# The bound on the growth rate of the regularised out-of-time-order correlator

## 1. Correlators on a folded time path

Let a system with a time-independent Hamiltonian $H$ be in equilibrium at temperature $T$. We take its Hilbert space to have finite dimension, as for a lattice model of electrons with finitely many orbitals, so that every trace is a finite sum. We write

$$\beta=\frac{1}{k_BT},\qquad \rho=\frac{e^{-\beta H}}{\operatorname{Tr}e^{-\beta H}},\qquad y=\rho^{1/4},\qquad \langle X\rangle=\operatorname{Tr}[\rho X].$$

Let $V$ and $W$ be nonzero, dimensionless Hermitian operators, and let $W(t)=U^\dagger WU$ with $U=e^{-iHt/\hbar}$. A dot denotes a time derivative. The regularised out-of-time-order correlator (OTOC) is

$$F(t)=\operatorname{Tr}\big[\,y\,V\,y\,W(t)\,y\,V\,y\,W(t)\,\big].\tag{1}$$

Read from right to left, the trace evolves forward to $t$, back to $0$, forward to $t$ again and back again. It therefore lives on a closed time path with two folds. Each factor $y$ is proportional to an evolution through the imaginary time $-i\beta\hbar/4$, so the four operators are evenly spaced around the thermal circle of circumference $\beta\hbar$. This spacing defines a time and a rate,

$$a=\frac{\beta\hbar}{4},\qquad \kappa=\frac{\pi}{2a}=\frac{2\pi k_BT}{\hbar}.\tag{2}$$

We shall show that if $F$ leaves its factorised value $F_d$ as $F_d-\epsilon e^{\lambda t}$, then $\lambda\le\kappa$. The rest of this section defines the factorised value and the exponential regime.

### The factorisation premise

A second correlator of the same four operators is

$$G(t)=\operatorname{Tr}\big[\,V y^2 V\;W(t)\,y^2\,W(t)\,\big].\tag{3}$$

Since $U$ commutes with $y$, we have $W(t)y^2W(t)=U^\dagger Wy^2WU$, and $G$ needs a single fold of the path. It is the trace of a product of two Hermitian operators and hence real. With $P_V=y^{-2}Vy^2V$ and $P_W=Wy^2Wy^{-2}$, cyclicity of the trace gives $G(t)=\langle P_VP_W(t)\rangle$. The factorised value is the product of the separate averages:

$$F_d=\langle P_V\rangle\langle P_W\rangle=\operatorname{Tr}[y^2Vy^2V]\;\operatorname{Tr}[y^2Wy^2W].\tag{4}$$

It is positive, because the two factors are the traces of the squares of the nonzero Hermitian operators $yVy$ and $yWy$.

The difference $G-F_d$ is the connected correlation of $P_V$ and $P_W(t)$. Our physical premise is that this correlation does not exceed a tolerance $\delta\ge0$ after some time $t_0$:

$$G(t)\le B\equiv F_d+\delta\qquad\text{for } t_0\le t\le t_1 .\tag{5}$$

The first derivation needs $t_1=\infty$. The second allows a finite $t_1$.

### The exponential regime

Define the deficit $D$ and, where $D>0$, its local growth rate $r$:

$$D(t)=F_d-F(t),\qquad r(t)=\frac{\dot D(t)}{D(t)}.\tag{6}$$

For $F=F_d-\epsilon e^{\lambda t}$ with positive $\epsilon$ and $\lambda$, the rate is $r=\lambda$, and the deficit reaches a level $\eta$ at the time $\lambda^{-1}\ln(\eta/\epsilon)$. The trace (1) is bounded for real $t$, so it cannot have this form at all times. We read the form as a leading term in the following sense.

Consider a family of systems labelled by $\epsilon$, with $T$ and $t_0$ fixed and with $\delta\to0$ as $\epsilon\to0$. Let $t_\eta$ be a time at which $D=\eta$. The family has an *exponential regime with exponent* $\lambda$ if $t_\eta\to\infty$ as $\epsilon\to0$ for each small fixed $\eta>0$, and

$$\lambda=\lim_{\eta\to0}\;\lim_{\epsilon\to0}\;r(t_\eta).\tag{7}$$

The inner limit separates the time of observation from $t_0$. The outer limit keeps the deficit small. Each derivation will first bound $r(t)$ for one system and then take these limits.

## 2. First derivation: conformal mapping and the Schwarz–Pick lemma

The plan is to continue $F$ to complex time, bound its modulus on a half-strip, and convert that bound into a bound on its derivative.

### Continuation to a strip

Put $z=t+i\tau$ and $u=\tau/a$. Since $y^u$ is proportional to $e^{-H\tau/\hbar}$, the continued operator is $W(z)=y^uW(t)y^{-u}$. Inserting it in (1) and using cyclicity,

$$F(t+i\tau)=\operatorname{Tr}\big[\,y^{1-u}\,V\,y^{1+u}\,W(t)\,y^{1-u}\,V\,y^{1+u}\,W(t)\,\big].\tag{8}$$

No power of $y$ is negative for $|\tau|\le a$. This is a strip of width $2a=\beta\hbar/2$ centred on the real axis.

In the energy eigenbasis $F(z)$ is a finite sum of terms proportional to $e^{i\omega z}$ with real $\omega$. It is therefore analytic, and it is bounded in the strip because $|e^{i\omega z}|\le e^{|\omega|a}$ there. Complex conjugation of (8) reverses the order of the Hermitian factors, which by cyclicity is the same as replacing $u$ by $-u$. Hence

$$F(t+i\tau)^*=F(t-i\tau),$$

and $F$ is real on the real axis.

### The bound on the edges

On the upper edge $u=1$. With $A=yW(t)Vy$, equation (8) becomes

$$F(t+ia)=\operatorname{Tr}\big[Vy^2W(t)\,Vy^2W(t)\big]=\operatorname{Tr}A^2 .$$

The Cauchy–Schwarz inequality for the inner product $\operatorname{Tr}[X^\dagger Y]$, applied to $X=A^\dagger$ and $Y=A$, gives $|\operatorname{Tr}A^2|\le\operatorname{Tr}[A^\dagger A]$. The right-hand side is

$$\operatorname{Tr}[A^\dagger A]=\operatorname{Tr}\big[yVW(t)\,y^2\,W(t)Vy\big]=G(t).$$

The lower edge carries the complex conjugate values. With the premise (5) and $t_1=\infty$ we obtain

$$|F(t\pm ia)|\le G(t)\le B\qquad\text{for }t\ge t_0 .\tag{9}$$

On the edges of the strip, the correlator with two folds is thus bounded by the correlator with one.

### The bound in the interior

The half-strip $t\ge t_0$, $|\tau|\le a$ has a third side, the segment at $t=t_0$. We add the premise that the same bound holds there:

$$|F(t_0+i\tau)|\le B\qquad\text{for }|\tau|\le a .\tag{10}$$

The region is unbounded, so we apply the maximum modulus principle to the damped function

$$F_\mu(z)=F(z)\,e^{-\mu(z-t_0)^2},\qquad\mu>0 .$$

The damping factor has modulus $e^{-\mu(t-t_0)^2+\mu\tau^2}$. By (9) and (10), $|F_\mu|\le Be^{\mu a^2}$ on the three sides. Because $F$ is bounded, the same inequality holds on a fourth, vertical side placed at a sufficiently large $t$. It then holds throughout the rectangle so formed, and the rectangle can be made to contain any given point of the half-strip. Letting $\mu\to0$ at that point gives $|F(z)|\le B$.

The normalised function $f=F/B$ is therefore analytic in the half-strip, real on the real axis, and obeys $|f|\le1$. If $|f|=1$ at an interior point, $f$ is constant by the maximum modulus principle, and the derivative bound below holds trivially. Otherwise $f$ maps the open half-strip into the open unit disc.

### Mapping the half-strip onto the disc

Let $s=t-t_0$, and consider

$$S=\sinh\kappa(z-t_0)=\sinh\kappa s\,\cos\kappa\tau+i\cosh\kappa s\,\sin\kappa\tau .$$

By (2), $\kappa a=\pi/2$. Hence $\operatorname{Re}S>0$ inside the half-strip. The segment $s=0$ goes to the part of the imaginary axis between $-i$ and $i$, and the edges $\tau=\pm a$ go to the rays $\pm i\cosh\kappa s$. The map is one-to-one onto the right half-plane, with the principal branch of the inverse hyperbolic sine as its inverse. The further map

$$w=\frac{1-S}{1+S}$$

takes the right half-plane onto the unit disc. On the real time axis $w$ is real, and

$$1-w^2=\frac{4\sinh\kappa s}{(1+\sinh\kappa s)^2},\qquad \dot w=-\frac{2\kappa\cosh\kappa s}{(1+\sinh\kappa s)^2}.$$

Dividing one by the other,

$$\frac{|\dot w|}{1-w^2}=\frac{\kappa}{2}\coth\kappa s .\tag{11}$$

### The Schwarz–Pick lemma

Schwarz's lemma states that an analytic map of the unit disc into itself that fixes the origin has a derivative of modulus at most $1$ there. To move this statement to another point $p$, use

$$m_p(w)=\frac{w-p}{1-p^*w}.$$

This function maps the disc onto itself, sends $p$ to the origin and has the derivative $1/(1-|p|^2)$ at $p$. If $g$ is any analytic map of the disc into itself, the composition $m_{g(p)}\circ g\circ m_p^{-1}$ fixes the origin. Schwarz's lemma and the chain rule then give the Schwarz–Pick inequality

$$\frac{|g'(p)|}{1-|g(p)|^2}\le\frac{1}{1-|p|^2},$$

where the prime denotes the derivative with respect to $w$.

Take for $g$ the function $f$ expressed in the variable $w$. On the real axis $f$ is real and $\dot f=g'\dot w$, so (11) yields

$$|\dot f|\le\frac{\kappa}{2}\,\coth(\kappa s)\,(1-f^2).$$

Restoring $F=Bf$ and using $\dot D=-\dot F$,

$$\dot D\le\kappa\coth\kappa(t-t_0)\;(B-F)\,\frac{B+F}{2B}.\tag{12}$$

### The bound on the exponent

The last factor of (12) lies between $0$ and $1$, and $B-F=D+\delta$ is not negative. Where $D>0$, division by $D$ gives

$$r(t)\le\kappa\,\coth\kappa(t-t_0)\left(1+\frac{\delta}{D(t)}\right).\tag{13}$$

Now set $t=t_\eta$, so that $D=\eta$, and let $\epsilon\to0$. The hyperbolic cotangent tends to $1$ because $t_\eta\to\infty$, and $\delta/\eta$ tends to $0$. The limit of $r(t_\eta)$ is thus at most $\kappa$ for every small $\eta$. By (7),

$$\boxed{\;\lambda\le\frac{2\pi k_BT}{\hbar}\;}\tag{14}$$

## 3. Second derivation: spectral sums and a positive kernel

This derivation keeps all times real and takes nothing from Section 2. The plan is to write $F$ as a time average of $G$ and of a squared commutator, and to read the bound from the shape of the averaging kernel.

### The squared commutator

Define

$$C(t)=-\operatorname{Tr}\big[\,y^2\,[W(t),V]\,y^2\,[W(t),V]\,\big].\tag{15}$$

The operator $N=iy[W(t),V]y$ is Hermitian and $C=\operatorname{Tr}N^2$. Hence $C(t)\ge0$ at all times.

Expanding the two commutators gives four terms. The two in which the commutators contribute opposite orders each equal $G$, by cyclicity. The other two are

$$O_+(t)=\operatorname{Tr}\big[Vy^2W(t)\,Vy^2W(t)\big],\qquad O_-(t)=\operatorname{Tr}\big[y^2VW(t)\,y^2VW(t)\big].$$

Therefore $C=2G-O_+-O_-$, or

$$G-\tfrac12C=\tfrac12\,(O_++O_-).\tag{16}$$

### Spectral sums

Let $|j\rangle$ be the eigenstates of $H$, with energies $E_j$ and thermal probabilities $\rho_j$. For each set of four states define

$$X=V_{jk}W_{kl}V_{lm}W_{mj},\qquad \omega=\frac{E_k-E_l+E_m-E_j}{\hbar},\qquad p=(\rho_j\rho_k\rho_l\rho_m)^{1/4}.$$

Since $W_{kl}(t)=W_{kl}\,e^{i(E_k-E_l)t/\hbar}$, inserting complete sets of states in (1) gives

$$F(t)=\sum_{jklm}p\,X\,e^{i\omega t}.\tag{17}$$

The sums for $O_+$ and $O_-$ contain the same matrix elements and the same frequencies, but different thermal weights. In $O_+$ the factors $y^2$ stand at the states $k$ and $m$, and in $O_-$ at the states $j$ and $l$. The Boltzmann form of the probabilities gives

$$\frac{(\rho_k\rho_m)^{1/2}}{p}=\left(\frac{\rho_k\rho_m}{\rho_j\rho_l}\right)^{1/4}=e^{-\omega a},\qquad \frac{(\rho_j\rho_l)^{1/2}}{p}=e^{\omega a}.$$

Each ratio depends on the four energies through $\omega$ alone. Substitution in (16) gives

$$G(t)-\tfrac12C(t)=\sum_{jklm}p\,X\,\cosh(\omega a)\,e^{i\omega t}.\tag{18}$$

Comparing (17) with (18), each Fourier component of $F$ is the corresponding component of $G-\tfrac12C$ divided by $\cosh\omega a$.

### The kernel

Division in frequency is convolution in time. The kernel we need is

$$K(s)=\frac{\kappa}{\pi\cosh\kappa s}.\tag{19}$$

To verify this, substitute $x=e^{2\kappa s}$, so that $1/\cosh\kappa s=2\sqrt x/(1+x)$ and $ds=dx/(2\kappa x)$. Then

$$\int_{-\infty}^{\infty}K(s)\,e^{-i\omega s}\,ds=\frac1\pi\int_0^\infty\frac{x^{q-1}}{1+x}\,dx,\qquad q=\frac12-\frac{i\omega}{2\kappa}.$$

Euler's integral on the right equals $\pi/\sin\pi q$ for $0<\operatorname{Re}q<1$. Here $\sin\pi q=\cosh(\pi\omega/2\kappa)$, and $\pi/2\kappa=a$ by (2). Hence

$$\int_{-\infty}^{\infty}K(s)\,e^{-i\omega s}\,ds=\frac{1}{\cosh\omega a}.\tag{20}$$

The case $\omega=0$ shows that $K$ has unit integral. Convolving the finite sum (18) with $K$, term by term, removes the factor $\cosh\omega a$ and leaves (17):

$$F(t)=\int_{-\infty}^{\infty}K(t-t')\,\big[G(t')-\tfrac12C(t')\big]\,dt' .\tag{21}$$

This identity rests on thermal equilibrium and makes no use of factorisation. It also shows that $F$ is real. Subtracting it from the constant $B$ gives

$$D(t)+\delta=\int_{-\infty}^{\infty}K(t-t')\,b(t')\,dt',\qquad b=B-G+\tfrac12C .\tag{22}$$

By (5) and $C\ge0$, the source $b$ is not negative in the window $t_0\le t'\le t_1$. The source at a time $t'$ contributes to the deficit a term proportional to $K(t-t')$, whose logarithmic derivative is $-\kappa\tanh\kappa(t-t')$. This is less than $\kappa$, however abruptly the commutator grows. It remains to control the contribution from outside the window, where $b$ may be negative.

### The source outside the window

Apply the Cauchy–Schwarz inequality for the trace to the Hermitian operators $Vy^2V$ and $W(t)y^2W(t)$ in (3). Their norms do not depend on time, so for every real $t$

$$G(t)\le M\equiv\Big(\operatorname{Tr}[y^2V^2y^2V^2]\;\operatorname{Tr}[y^2W^2y^2W^2]\Big)^{1/2}.\tag{23}$$

With $\Delta=\max(M-B,0)$ it follows that $b\ge-\Delta$ at all times.

### The differential inequality

The source is bounded and $\dot K$ is integrable, so (22) may be differentiated under the integral sign. This gives

$$\kappa(D+\delta)-\dot D=\int_{-\infty}^{\infty}Q(t-t')\,b(t')\,dt',\tag{24}$$

with the new kernel

$$Q(s)=\kappa K(s)-\dot K(s)=\frac{\kappa^2}{\pi}\,\frac{e^{\kappa s}}{\cosh^2\kappa s}>0 .$$

Because $\cosh\kappa s$ exceeds both $\tfrac12e^{\kappa s}$ and $\tfrac12e^{-\kappa s}$, this kernel obeys

$$Q(s)\le\frac{4\kappa^2}{\pi}\,e^{-\kappa s},\qquad Q(s)\le\frac{4\kappa^2}{\pi}\,e^{3\kappa s}.$$

Let $t$ lie in the window, and split the integral in (24) into three parts. The window itself contributes an amount that is not negative. The past, $t'<t_0$, corresponds to $s>t-t_0$, and the first estimate gives

$$\int_{t-t_0}^{\infty}Q(s)\,ds\le\frac{4\kappa}{\pi}\,e^{-\kappa(t-t_0)}.$$

The future, $t'>t_1$, corresponds to $s<-(t_1-t)$, and the second estimate gives

$$\int_{-\infty}^{-(t_1-t)}Q(s)\,ds\le\frac{4\kappa}{3\pi}\,e^{-3\kappa(t_1-t)}.$$

Since $b\ge-\Delta$ in both outer regions, the right-hand side of (24) is at least $-\Delta$ times the sum of these two bounds. Solving for $\dot D$ and dividing by $D>0$,

$$r(t)\le\kappa\left[1+\frac{\delta}{D}+\frac{4\Delta}{\pi D}\left(e^{-\kappa(t-t_0)}+\frac13\,e^{-3\kappa(t_1-t)}\right)\right].\tag{25}$$

### The bound on the exponent

Suppose that, as $\epsilon\to0$, the constant $M$ stays bounded and the window extends far beyond the time of observation, $t_1-t_\eta\to\infty$. Set $t=t_\eta$ and $D=\eta$ in (25). Both exponentials and the ratio $\delta/\eta$ tend to zero at fixed $\eta$, so the bracket tends to $1$. The definition (7) then gives

$$\lambda\le\kappa=\frac{2\pi k_BT}{\hbar},$$

which is (14) again.

## 4. What each route assumes

### Common premises

Both routes assume a Gibbs state, unitary evolution under the Hamiltonian that defines that state, and Hermitian $V$ and $W$. Both concern the even spacing of the factors $y$ in (1). In the first route this spacing puts the real axis midway between the edges of the strip. In the second it produces the factor $\cosh\omega a$.

Both also assume the factorisation inequality (5). The operator inequalities bound $F$ in terms of $G$, and it is (5) that brings in $F_d$. The tolerance contributes the term $\delta/D$ to the brackets in (13) and (25).

Neither route proves that an exponential regime exists. The inequalities (13) and (25) hold for any shape of $D(t)$, and the premise (7) enters in the last step. The exponential form is never imposed at complex times.

### Premises of the conformal route

The first route needs factorisation at all times after $t_0$, and the additional bound (10) at complex times. Its argument from the edge bound onward uses four properties of $F$: it is analytic in the half-strip, bounded and continuous up to the boundary, real on the real axis, and at most $B$ in modulus on the three sides. The result therefore holds for any infinite-system limit of $F$ that has these properties.

For a finite system, the choice $t_1=\infty$ has a further consequence. The function $G$ is then a finite sum of oscillating terms, hence almost periodic, and returns arbitrarily close to each of its values at arbitrarily late times. If $G\le B$ for all $t\ge t_0$, then $G\le B$ for all real $t$. The damping argument then applies to the whole strip, and (10) holds for every $t_0$. Letting $t_0\to-\infty$ in (12) gives

$$\dot D\le\kappa\,(D+\delta)\,\frac{B+F}{2B}.\tag{26}$$

### Premises of the spectral route

The second route needs factorisation within a finite window and no premise at complex times. Recurrences of $G$ after $t_1$ are allowed, and their effect is contained in the last term of (25). In exchange, the route needs the constant $M$ to stay bounded along the family, and its corrections from outside the window are divided by the deficit.

If $G\le B$ at all real times, the source is nowhere negative and (24) gives directly

$$\dot D\le\kappa\,(D+\delta).\tag{27}$$

The two routes can be compared through $O_\pm(t)=F(t\pm ia)$, which follows from (8). The source is then $b=B-\operatorname{Re}F(t+ia)$. The spectral route thus uses an upper bound on the real part of the edge values. The conformal route uses a bound on their modulus, and obtains the additional factor $(B+F)/2B\le1$ that distinguishes (26) from (27).

| | Conformal route | Spectral route |
|---|---|---|
| Range of $G\le B$ | all $t\ge t_0$ | $t_0\le t\le t_1$ |
| Further premise | bound (10) on the initial segment | $M$ bounded, $t_1-t_\eta\to\infty$ |
| Operator inequality | $\lvert\operatorname{Tr}A^2\rvert\le\operatorname{Tr}[A^\dagger A]$ | $C\ge0$ and (23) |
| Origin of $\kappa$ | width $\beta\hbar/2$ of the strip | decay rate of the kernel $K$ |
| Correction from early times | factor $\coth\kappa(t-t_0)$ | term proportional to $e^{-\kappa(t-t_0)}/D$ |

### The constant cannot be lowered

Consider the function

$$F(z)=F_d\,\frac{1-v}{1+v},\qquad v=\frac{\epsilon}{2F_d}\,e^{\lambda z}.\tag{28}$$

On the real axis its deficit is $D=\epsilon e^{\lambda t}/(1+v)$ and its local rate is $r=\lambda\,(1-D/2F_d)$. It therefore has an exponential regime with exponent $\lambda$ in the sense of (7). Its modulus obeys

$$1-\frac{|F|^2}{F_d^2}=\frac{4\operatorname{Re}v}{|1+v|^2},$$

and $\operatorname{Re}v$ has the sign of $\cos\lambda\tau$. Hence $|F|\le F_d$ throughout the strip precisely when $\lambda a\le\pi/2$, that is, when $\lambda\le\kappa$. At $\lambda=\kappa$ the function is analytic in the strip, has a positive source $b$ with $B=F_d$, and turns (26) into an equality with $\delta=0$. No constant smaller than $\kappa$ follows from these properties of $F$.

## 5. A model channel at 200 K

Take a lattice model of interacting electrons in a two-dimensional semiconductor channel, with fixed electron number, at 200 K. The thermal circle has the circumference $\beta\hbar$ = 38.2 fs, and the strip has the width $2a$ = 19.1 fs. The bound (14) is

$\lambda\le\kappa$ = 1.65 × 10¹⁴ s$^{-1}$,

which corresponds to a shortest e-folding time $1/\kappa$ = 6.08 fs and to an energy $\hbar\kappa$ = 108 meV. These values depend on the temperature and on no parameter of the Hamiltonian. If $G\le B$ at all times, integration of (27) shows that a tenfold increase of $D+\delta$ takes at least $(\ln10)/\kappa$ = 14.0 fs.

To evaluate the bounds at finite times, choose $V=1-2n_1$ and $W=1-2n_2$, where $n_1$ and $n_2$ are the occupation numbers of two spin orbitals. Then $V^2=W^2=1$, and (23) gives $M=\operatorname{Tr}\rho=1$. We assume the model parameters $F_d$ = 0.5, $\delta$ = 0.0001 and $t_0$ = 20 fs. For the spectral route we assume that the window ends at $t_1$ = 200 fs. Each row of the table is a separate case, in which the deficit has the assumed value $D$ = 0.01 at the stated time. Each column of bounds holds under the premises of its own route.

| $t$ (fs) | $\kappa(t-t_0)$ | Bound on $r/\kappa$ from (13) | Bound on $r/\kappa$ from (25) |
|---|---|---|---|
| 30 | 1.65 | 1.088 | 13.293 |
| 50 | 4.94 | 1.010 | 1.467 |
| 80 | 9.87 | 1.010 | 1.013 |

For these parameters the conformal route, with its stronger premises, gives the lower bound in every row. In the last row both bounds lie within one percent of $1+\delta/D$ = 1.010. The remaining excess over $1$ is then due mainly to the tolerance $\delta$, which vanishes in the limit that defines $\lambda$.

The time of observation $t$ runs across the window in the figure, which shows the excess over $1$ of each bound on $r/\kappa$, with $D$ = 0.01 at every time and the other parameters as in the table. The excess approaches the floor $\delta/D$ as $e^{-2\kappa(t-t_0)}$ in the conformal route, and more slowly, as $e^{-\kappa(t-t_0)}$, in the spectral route. The spectral bound rises again near $t_1$ = 200 fs because the source may be negative beyond the window, whereas the conformal route assumes factorisation at all later times.

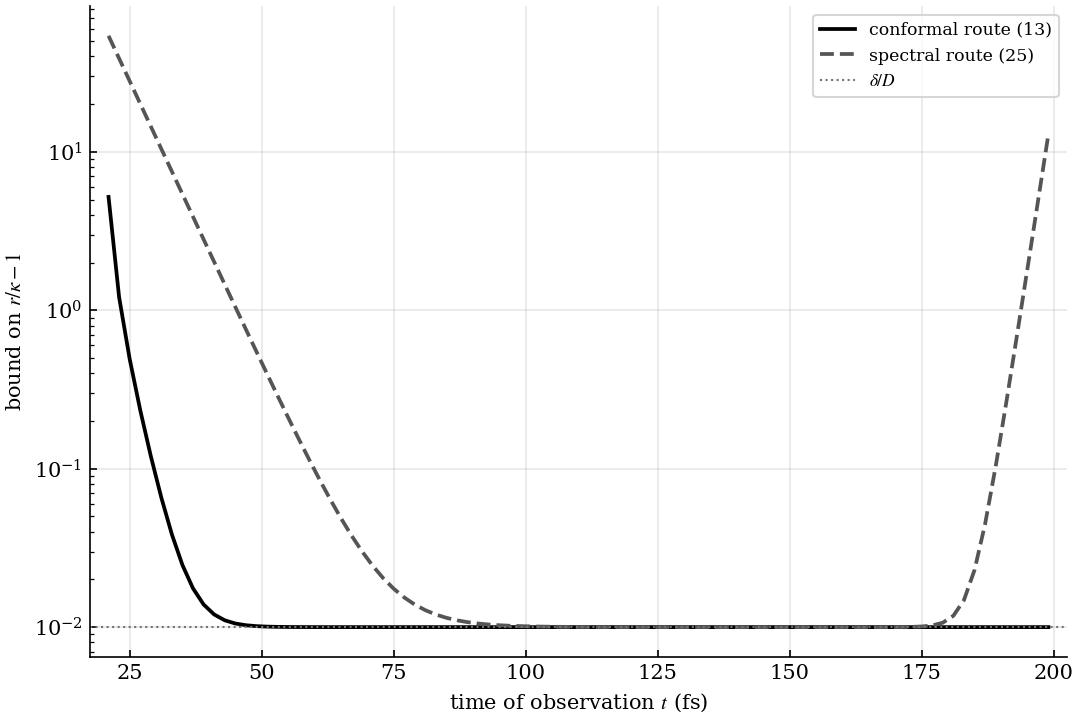

